## Copper spread along a leaky bond interface

A straight copper pad edge meets the bond plane between two identical dielectric films. Copper enters the thin interface layer at the edge, runs along it and leaks into the film on either side. The problems below derive how far it spreads, test the approximations, and apply the result to a nitride-to-nitride bond.

**Premises and symbols.** The coordinate $x\ge 0$ runs along the interface from the pad edge, and $y\ge 0$ runs from the interface into either film. The interface layer has width $\delta$, copper diffusivity $D_i$ and concentration $c(x,t)$, uniform across its width. The films have diffusivity $D$ and concentration $C(x,y,t)$, with $C=c$ at $y=0$. Both start free of copper, and $c(0,t)=c_0$ for $t>0$. The interface is unbounded in $x$ and the films are unbounded in $y$. Diffusivities are constant, and there is no drift, trapping or reaction. Amounts and flows of copper are counted per unit length of pad edge.

### Problem 1: Leak from a point of fixed concentration

At some $x$ the interface is held at concentration $c$ from $t=0$ on. Diffusion in the film runs along $y$ alone. Find the flux into one film and the amount it has taken up per unit area.

**Solution.** The film obeys

$$\frac{\partial C}{\partial t}=D\frac{\partial^2 C}{\partial y^2},\qquad C(0,t)=c,\qquad C(y,0)=0 .$$

The solution that vanishes at large $y$ is

$$C=c\,\operatorname{erfc}\!\left(\frac{y}{2\sqrt{Dt}}\right).$$

Since $\frac{d}{dz}\operatorname{erfc}z=-\frac{2}{\sqrt\pi}e^{-z^2}$, the flux into the film at $y=0$ is

$$j=-D\left.\frac{\partial C}{\partial y}\right|_{0}=c\sqrt{\frac{D}{\pi t}} .$$

Integration over time gives the uptake of one film,

$$m=\int_0^t j\,dt'=2c\sqrt{\frac{Dt}{\pi}} .$$

The flux is that of a linear drop from $c$ to zero over a depth $\sqrt{\pi D t}$. This depth grows with time, so the leak weakens as the film fills.

### Problem 2: Copper balance of the interface

Write the balance for a piece of interface between $x$ and $x+dx$, with a flux $j$ into each film.

**Solution.** The piece holds $\delta\,c\,dx$. The flow along the layer is $-\delta D_i\,\partial c/\partial x$, so the net gain from flow through its two ends is $\delta D_i\,(\partial^2c/\partial x^2)\,dx$. The two faces lose $2j\,dx$. Hence

$$\delta\frac{\partial c}{\partial t}=\delta D_i\frac{\partial^2 c}{\partial x^2}-2j .$$

The factor 2 counts the two films. If one of them were impermeable to copper, it would be replaced by 1.

### Problem 3: Fisher's quasi-steady profile

Fisher's approximation makes two replacements in this balance:

1. The storage term $\delta\,\partial c/\partial t$ is dropped.
2. The leak at time $t$ is taken from Problem 1 with the present value $c(x,t)$, as if that value had stood since $t=0$.

Diffusion in the films is again taken along $y$ alone. Find $c(x,t)$.

**Solution.** With both replacements the balance becomes

$$\delta D_i\frac{\partial^2 c}{\partial x^2}=2c\sqrt{\frac{D}{\pi t}} .$$

Time enters as a parameter, so at each instant this is a linear equation in $x$ with constant coefficients. Write it as $\partial^2c/\partial x^2=c/\Lambda^2$, where

$$\Lambda^2=\frac{\delta D_i}{2}\sqrt{\frac{\pi t}{D}}=\frac{\delta D_i}{2D}\sqrt{\pi D t} .$$

The solution that equals $c_0$ at the pad edge and stays bounded is

$$\boxed{\,c(x,t)=c_0\,e^{-x/\Lambda},\qquad \Lambda=\sqrt{\frac{\delta D_i}{2D}}\;(\pi D t)^{1/4}\,}$$

The length $\Lambda$ grows as $t^{1/4}$, so doubling the reach takes 16 times the anneal. In terms of the diffusivities, $\Lambda\propto D_i^{1/2}D^{-1/4}$. At fixed $D_i$, a film with 16 times smaller $D$ doubles the reach along the interface, because less copper is drained from it.

### Problem 4: Consistency of the profile

Use Fisher's solution to find (a) the ratio of the dropped storage term to the leak, (b) the ratio of copper flow along $x$ inside the films to that inside the interface, and (c) the ratio of the copper held by the films to the copper supplied by the pad.

**Solution.** (a) From $\Lambda\propto t^{1/4}$ follows $d\Lambda/dt=\Lambda/(4t)$, and therefore

$$\frac{\partial c}{\partial t}=\frac{x}{\Lambda^2}\frac{d\Lambda}{dt}\,c=\frac{x}{4\Lambda t}\,c .$$

Division of the storage term by the leak gives

$$r_s=\frac{\delta\,\partial c/\partial t}{2c\sqrt{D/(\pi t)}}=\frac{x}{\Lambda}\,\frac{\sqrt\pi\,\delta}{8\sqrt{Dt}} .$$

At fixed $x$ this ratio falls as $t^{-3/4}$. Dropping storage thus requires films filled to a depth well beyond the interface width.

(b) At given $x$ the two films together hold $4c\sqrt{Dt/\pi}$ per unit area of interface. In the estimate of their flow along $x$, the slowly varying factor $c\propto e^{-x/\Lambda}$ supplies the gradient. The flow is then $4D\sqrt{Dt/\pi}\;c/\Lambda$, against $\delta D_i\,c/\Lambda$ in the interface. With $\delta D_i=2D\Lambda^2/\sqrt{\pi Dt}$ the ratio is

$$r_x=\frac{4D\sqrt{Dt/\pi}}{\delta D_i}=\frac{2Dt}{\Lambda^2} .$$

It is small when copper reaches much farther along the interface than into the films.

(c) The pad supplies the flow $\delta D_i c_0/\Lambda\propto t^{-1/4}$. Its time integral is

$$M_{\rm in}=\frac43\,\frac{\delta D_i c_0 t}{\Lambda}=\frac83\,c_0\Lambda\sqrt{\frac{Dt}{\pi}} .$$

The films of Fisher's picture hold

$$M_{\rm film}=\int_0^\infty 4c\sqrt{\frac{Dt}{\pi}}\,dx=4c_0\Lambda\sqrt{\frac{Dt}{\pi}} ,$$

so that $M_{\rm film}/M_{\rm in}=3/2$. The picture does not conserve copper. The surplus comes from the second replacement, which credits each point with its present concentration since $t=0$, although the concentration there has been rising.

### Problem 5: Restoring the history of the leak

Keep storage dropped and film diffusion along $y$ alone, but give up the second replacement. Find (a) the sense of the error in Fisher's leak, (b) the copper content of the interface and the inflow at the pad, and (c) the profile.

**Solution.** (a) A concentration history is a sum of steps $dc$ made at times $\tau$. By Problem 1 each step contributes a flux $dc\sqrt{D/[\pi(t-\tau)]}$, so for a point that starts empty

$$j(t)=\sqrt{\frac D\pi}\int_0^t\frac{\partial c/\partial\tau}{\sqrt{t-\tau}}\,d\tau .$$

For a rising concentration, $1/\sqrt{t-\tau}\ge1/\sqrt t$ gives $j\ge c(t)\sqrt{D/(\pi t)}$. Fisher's leak is therefore an underestimate.

(b) Take Laplace transforms in time, marked by a bar, with variable $s$. The film equation gives $\bar C=\bar c\,e^{-y\sqrt{s/D}}$ and $\bar j=\sqrt{Ds}\;\bar c$. The balance without storage becomes

$$\delta D_i\frac{d^2\bar c}{dx^2}=2\sqrt{Ds}\;\bar c,\qquad \bar c(0)=\frac{c_0}{s},$$

with the bounded solution

$$\bar c=\frac{c_0}{s}\,e^{-q s^{1/4}x},\qquad q=\left(\frac{2\sqrt D}{\delta D_i}\right)^{1/2}=\frac{(\pi t)^{1/4}}{\Lambda(t)} .$$

The last form is a constant, since $\Lambda$ grows as $t^{1/4}$.

The integral of $\bar c$ over $x$ is $c_0/(q s^{5/4})$. The inverse transform of $s^{-5/4}$ is $t^{1/4}/\Gamma(5/4)$, which gives

$$\int_0^\infty c\,dx=\frac{c_0\Lambda}{\pi^{1/4}\,\Gamma(5/4)} .$$

Fisher's profile gives $c_0\Lambda$. The content is thus 0.829 times Fisher's value.

The transformed inflow at the pad is $\delta D_i c_0 q\,s^{-3/4}$. The inverse transform of $s^{-3/4}$ is $t^{-1/4}/\Gamma(3/4)$, so the inflow is

$$-\delta D_i\left.\frac{\partial c}{\partial x}\right|_0=\frac{\delta D_i c_0}{\Lambda}\,\frac{\pi^{1/4}}{\Gamma(3/4)} ,$$

which is 1.09 times Fisher's value. The stronger leak draws more copper from the pad and leaves less of it in the interface. Both quantities keep Fisher's powers of time; the numerical factors change.

(c) The transform $\bar c$ has a branch point at $s=0$, with the cut laid along the negative real axis. Closing the inversion contour around the cut gives 1 from the small circle at the origin, in units of $c_0$, and an integral along the two sides of the cut. On the sides, $s=re^{\pm i\pi}$ and $s^{1/4}=r^{1/4}(1\pm i)/\sqrt2$. The substitution $u=(rt)^{1/4}$ then gives

$$\frac{c}{c_0}=1-\frac4\pi\int_0^\infty e^{-u^4-gu}\,\frac{\sin gu}{u}\,du,\qquad g=\frac{\pi^{1/4}}{\sqrt2}\,\frac{x}{\Lambda} .$$

The profile depends on $x/\Lambda$ alone. The quarter-power law for the position of a given concentration therefore survives, while the shape is no longer a plain exponential.

The scaled distance $x/\Lambda$ is the only variable of the two profiles of $c/c_0$ plotted here, so no further parameter has to be fixed. On the logarithmic concentration axis Fisher's exponential is a straight line, while the profile with leak history bends downward and falls below it by a growing factor.

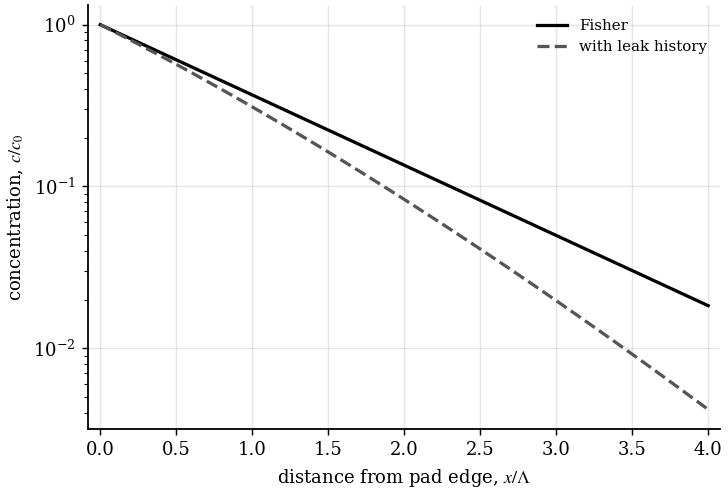

### Problem 6: A nitride bond at 350 °C

Two SiN films, each 500 nm thick, are bonded with an interface layer 1 nm wide and annealed at 350 °C for 3600 s. As a model of this bond, take the assumed diffusivities $D_i=$ 10⁻¹⁰ cm²/s in the interface and $D=$ 10⁻¹⁵ cm²/s in the nitride at this temperature. Find (a) the spread length and whether the premises hold, (b) the copper concentration 2000 nm from the pad edge after this anneal and after 4 and 16 times as long, and (c) the spread length for an equally long anneal at 300 °C. For (c) both diffusivities follow Arrhenius laws with assumed activation energies $E_i=$ 0.8 eV and $E=$ 1.2 eV.

**Solution.** (a) The film depth scale is $\sqrt{Dt}=$ 19.0 nm, and $\delta D_i/(2D)=$ 50000 nm. The boxed result gives

$$\Lambda=\sqrt{\frac{\delta D_i}{2D}}\,(\pi Dt)^{1/4},$$

which is 1300 nm.

The ratios of Problem 4 test the premises for this model:

- The storage ratio at $x=$ 2000 nm is $r_s=$ 0.0180.
- The ratio of the flows along $x$ is $r_x=$ 4.28 × 10⁻⁴.
- For the longest anneal in (b), the error-function profile at a depth equal to the film thickness is 3.19 × 10⁻⁶ of its interface value.

All three are below 0.05, so dropping storage, dropping flow along $x$ in the films and treating the films as unbounded are consistent here.

(b) Since $\Lambda\propto t^{1/4}$, anneals 4 and 16 times as long multiply $\Lambda$ by $\sqrt2$ and 2. The table gives $c/c_0$ at $x=$ 2000 nm from Fisher's exponential and from the integral of Problem 5.

| Anneal time (s) | $\Lambda$ (nm) | $c/c_0$, Fisher | $c/c_0$, with leak history |
|---|---|---|---|
| 3600 | 1300 | 0.214 | 0.154 |
| 14400 | 1830 | 0.336 | 0.277 |
| 57600 | 2590 | 0.462 | 0.411 |

Fisher's value is the higher one in each row. For this model it errs on the side of too much copper at the chosen point.

(c) Because $\Lambda\propto D_i^{1/2}D^{-1/4}$, the spread length at fixed time has the activation energy

$$E_\Lambda=\frac{E_i}{2}-\frac{E}{4} ,$$

here 0.100 eV. With 0 °C at 273.15 K, cooling from 350 °C to 300 °C multiplies $D_i$ by 0.273, but $\Lambda$ by 0.850, which gives $\Lambda=$ 1100 nm. The square root weakens the effect of the slower interface, and the reduced leak offsets part of what remains. In this model, lowering the anneal temperature shortens the copper spread by a smaller factor than the drop in interface diffusivity suggests.